# Straggling deficit of the fixed-free-path model

**Problem.** An ion trajectory is calculated as a chain of binary collisions in a random medium of atomic density $N$. Each collision has an impact parameter $p\le p_{\max}$ and transfers the energy $T(p)$ to one target atom. In the *fixed-path model* exactly one collision follows each free path

$$L=\frac{1}{N\pi p_{\max}^2}.$$

In the *Poisson model* the collisions occur at random along the path with the same mean spacing $L$. Find the variance of the nuclear energy loss per unit path length in both models, and evaluate the difference for a model of 2 keV B$^+$ in amorphous Si.

## Premises and notation

1. The path length $x$ is measured along the trajectory. The law $T(p)$ is evaluated at one fixed ion energy $E$ for all collisions on this path.
2. The collision points in the plane perpendicular to the motion are distributed uniformly over the disc of area $A=\pi p_{\max}^2$. They are independent of one another and of the number of collisions.
3. The nuclear energy loss $Q$ is the sum of the transfers $T$. Electronic energy loss is not part of $Q$.
4. In the Poisson model, the probability of a collision in $dx$ is $NA\,dx$, independent of earlier collisions.

The two integrals over the cross-section are

$$S=\int_0^{p_{\max}}T(p)\,2\pi p\,dp,\qquad W=\int_0^{p_{\max}}T(p)^2\,2\pi p\,dp .$$

Both models use the same $p_{\max}$, and therefore the same $S$ and $W$.

## Part (a): moments of one collision

A ring of radius $p$ and width $dp$ has the area $2\pi p\,dp$. By premise 2 its probability is $2\pi p\,dp/A$. The first two moments of the transfer are therefore

$$\tau_1=\langle T\rangle=\frac{S}{A},\qquad \tau_2=\langle T^2\rangle=\frac{W}{A}.$$

The definition of $L$ gives $1/A=NL$, so that

$$\tau_1=NLS,\qquad \tau_2=NLW .$$

The variance of a single transfer is

$$\tau_2-\tau_1^2=NLW-N^2L^2S^2 .$$

## Part (b): variance for a random number of collisions

Let $M$ be the number of collisions on the path $x$. For given $M$, the square of $Q=T_1+\dots+T_M$ contains $M$ squares and $M(M-1)$ products of different transfers. Independence gives each product the mean $\tau_1^2$, and hence

$$\langle Q^2\rangle_M=M\tau_2+M(M-1)\tau_1^2 .$$

Now average over $M$ and subtract $\langle Q\rangle^2=\langle M\rangle^2\tau_1^2$:

$$\operatorname{Var}Q=\langle M\rangle\tau_2+\left(\langle M^2\rangle-\langle M\rangle-\langle M\rangle^2\right)\tau_1^2 .$$

With $\operatorname{Var}M=\langle M^2\rangle-\langle M\rangle^2$ this becomes

$$\boxed{\operatorname{Var}Q=\langle M\rangle(\tau_2-\tau_1^2)+\operatorname{Var}(M)\,\tau_1^2 .}$$

The first term comes from the spread of the impact parameters. The second comes from the spread of the number of collisions.

## Part (c): the fixed-path model

Take $x=nL$ with a whole number $n$. The number of collisions is then $M=n$, and its variance is zero. The result of part (b) reduces to

$$\operatorname{Var}Q=n(\tau_2-\tau_1^2).$$

Divide by $x=nL$ and insert the moments from part (a):

$$\boxed{\left(\frac{d\operatorname{Var}Q}{dx}\right)_{\text{fixed}}=\frac{\tau_2-\tau_1^2}{L}=NW-LN^2S^2 .}$$

Here the derivative denotes the mean rate over whole free paths.

**Paths that end between collisions.** Let $x=(n+f)L$ with $0\le f<1$, and let the distance to the first collision be uniform between 0 and $L$. The path then contains $n+1$ collisions with probability $f$, and $n$ collisions with probability $1-f$. The mean number is $n+f=x/L$, and the variance is

$$\operatorname{Var}M=f(n+1)^2+(1-f)n^2-(n+f)^2=f(1-f)\le\frac14 .$$

The added variance of $Q$ is at most $\tau_1^2/4$. Divided by $x$ it tends to zero as $x$ grows within the fixed-energy model, so the boxed rate is also the long-path rate for a random starting phase.

## Part (d): the Poisson model

By premise 4, $M$ has the Poisson distribution with mean $\mu=NAx=x/L$:

$$P_m=e^{-\mu}\frac{\mu^m}{m!}.$$

Its second factorial moment is

$$\langle M(M-1)\rangle=e^{-\mu}\sum_{m=2}^{\infty}\frac{\mu^m}{(m-2)!}=\mu^2 .$$

Consequently $\langle M^2\rangle=\mu^2+\mu$ and $\operatorname{Var}M=\mu$. Part (b) gives

$$\operatorname{Var}Q=\mu(\tau_2-\tau_1^2)+\mu\tau_1^2=\mu\tau_2 .$$

Division by $x=\mu L$ yields

$$\boxed{\left(\frac{d\operatorname{Var}Q}{dx}\right)_{\text{Poisson}}=\frac{\tau_2}{L}=NW .}$$

The mean loss per unit length is $\tau_1/L=NS$ in both models. Agreement in the mean loss therefore does not imply agreement in the straggling.

## Part (e): the deficit and its dependence on $p_{\max}$

Subtraction of the two rates gives the deficit

$$D=LN^2S^2=\frac{NS^2}{\pi p_{\max}^2}.$$

This is the missing contribution of the collision number: the Poisson number variance per unit length is $1/L$, and each unit of it contributes $\tau_1^2=N^2L^2S^2$.

For $W>0$ the deficit relative to the Poisson rate is

$$\delta=\frac{D}{NW}=\frac{LNS^2}{W}=\frac{\tau_1^2}{\tau_2}.$$

Since a variance cannot be negative, $\tau_1^2\le\tau_2$ and thus $0\le\delta\le1$. The upper limit belongs to a transfer that is the same for all impact parameters: the fixed-path variance rate is then zero.

If $S$ and $W$ approach finite, nonzero limits as $p_{\max}$ grows, then $D$ and $\delta$ tend to zero as $1/p_{\max}^2$. The free path shortens in the same proportion.

**Check with a closed form.** Take the test law $T=T_m(1-p^2/R^2)$ for $p\le R$ and $T=0$ for $R<p\le p_{\max}$. Integration gives

$$S=\frac{\pi R^2T_m}{2},\qquad W=\frac{\pi R^2T_m^2}{3},\qquad \delta=\frac{3R^2}{4p_{\max}^2}.$$

For $R=p_{\max}$ the transfer is uniformly distributed between 0 and $T_m$. Its variance is $T_m^2/12$ and its mean square is $T_m^2/3$. Their ratio is $1/4=1-\delta$, in agreement with the general result.

## Part (f): a scattering law for the illustration

Let the ion of mass $M_1$ and speed $v$ meet a free target atom of mass $M_2$ at rest. The collision is elastic and classical, and $E=M_1v^2/2$ is nonrelativistic.

**Energy transfer.** The centre of mass moves with the speed $v_c=M_1v/(M_1+M_2)$. In its frame the target atom has this speed before and after the collision, and its velocity turns by the scattering angle $\theta$. The magnitude of its velocity change is $2v_c\sin(\theta/2)$. As the atom started at rest in the laboratory, its final energy there is

$$T=\frac{M_2}{2}\,4v_c^2\sin^2\frac{\theta}{2}=T_m\sin^2\frac{\theta}{2},\qquad T_m=\frac{4M_1M_2}{(M_1+M_2)^2}E .$$

**Scattering angle.** The energy of relative motion is $E_c=EM_2/(M_1+M_2)$. For the separation $r$ and a central repulsion $V(r)$, conservation of energy and angular momentum gives

$$\dot r^2=v^2\left(1-\frac{p^2}{r^2}-\frac{V(r)}{E_c}\right),\qquad \dot\varphi=\frac{pv}{r^2}.$$

The orbit is symmetric about the closest approach $r_0$, so

$$\theta=\pi-2p\int_{r_0}^{\infty}\frac{dr}{r^2\sqrt{1-p^2/r^2-V(r)/E_c}} .$$

Assume the repulsion $V(r)=V_1r_1^2/r^2$, where $V_1$ is its value at the separation $r_1$. Define $b^2=V_1r_1^2/E_c$. With $u=1/r$,

$$\theta=\pi-2p\int_0^{1/\sqrt{p^2+b^2}}\frac{du}{\sqrt{1-(p^2+b^2)u^2}}=\pi\left(1-\frac{p}{\sqrt{p^2+b^2}}\right),$$

because the integral equals $\pi/(2\sqrt{p^2+b^2})$. The transfer follows as

$$T(p)=T_m\cos^2\!\left(\frac{\pi}{2}\frac{p}{\sqrt{p^2+b^2}}\right).$$

**Reduced integrals.** Put $y=p^2/b^2$ and $Y=p_{\max}^2/b^2$. Then $2\pi p\,dp=\pi b^2\,dy$, and

$$S=\pi b^2T_mJ_1,\qquad W=\pi b^2T_m^2J_2,$$

$$J_k=\int_0^Y\cos^{2k}\!\left(\frac{\pi}{2}\sqrt{\frac{y}{1+y}}\right)dy .$$

These integrals remain finite as $Y\to\infty$. To see this, set $w=\sqrt{y/(1+y)}$. Since $0\le w\le1$, we have $w\ge w^2$ and $1-w\le1-w^2=1/(1+y)$. Hence

$$\cos\frac{\pi w}{2}=\sin\frac{\pi(1-w)}{2}\le\frac{\pi}{2(1+y)} .$$

The square of this bound has the finite integral $\pi^2/4$ over $0\le y<\infty$. Thus $J_1$ converges, and so does $J_2\le J_1$. For this scattering law the deficit vanishes as $1/p_{\max}^2$, as found in part (e).

Substitution into $\delta=S^2/(\pi p_{\max}^2W)$ gives the compact form

$$\delta=\frac{J_1^2}{Y J_2}.$$

## Part (g): numerical illustration

The ion has the energy 2 keV and the mass 11.009 amu, and the target atoms have the mass 28.086 amu. The model of amorphous Si has the assumed atomic density $N=$ 5 × 10²² cm$^{-3}$. The assumed repulsion is $V_1=$ 60 eV at the assumed reference separation $r_1=$ 1 Å, and the assumed largest impact parameter is $p_{\max}=$ 1.5 Å. All results below belong to this model.

The free path is $L=$ 0.283 nm. The relative energy is $E_c=$ 1.44 keV, and the largest transfer is $T_m=$ 1.62 keV. The length in the scattering law is $b=$ 0.0204 nm, which gives $Y=$ 53.9. Numerical integration yields $J_1=$ 0.7839 and $J_2=$ 0.2674.

| Quantity | Value |
|---|---|
| Mean transfer per collision, $\tau_1=NLS$ | 23.5 eV |
| Mean nuclear loss per length, $NS$ | 83.2 eV/nm |
| Poisson variance rate, $NW$ | 4.593 × 10⁴ eV²/nm |
| Deficit, $LN^2S^2$ | 1960 eV²/nm |
| Fixed-path variance rate, $NW-LN^2S^2$ | 4.397 × 10⁴ eV²/nm |

The relative deficit in the variance is $\delta=$ 4.27 %. On a path of whole free paths the standard deviation of $Q$ is the square root of the variance rate times $x$. The fixed-path model therefore reduces it by the fraction

$$1-\sqrt{1-\delta},$$

which is 2.16 % here. The mean nuclear loss is unchanged.

The fixed-path variance rate stays below the Poisson rate and approaches it much more slowly as $p_{\max}$ grows. Both are plotted against $p_{\max}$ for the same ion and target atoms, with $E=$ 2 keV, $N=$ 5 × 10²² cm$^{-3}$, $V_1=$ 60 eV and $r_1=$ 1 Å held fixed. The Poisson rate soon levels off, while the gap between the curves, which is the deficit $D$, first widens and then shrinks to the small value found at $p_{\max}=$ 1.5 Å.

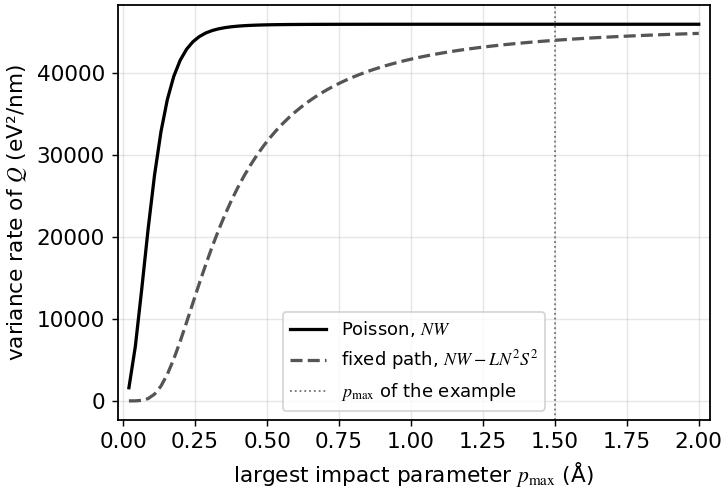

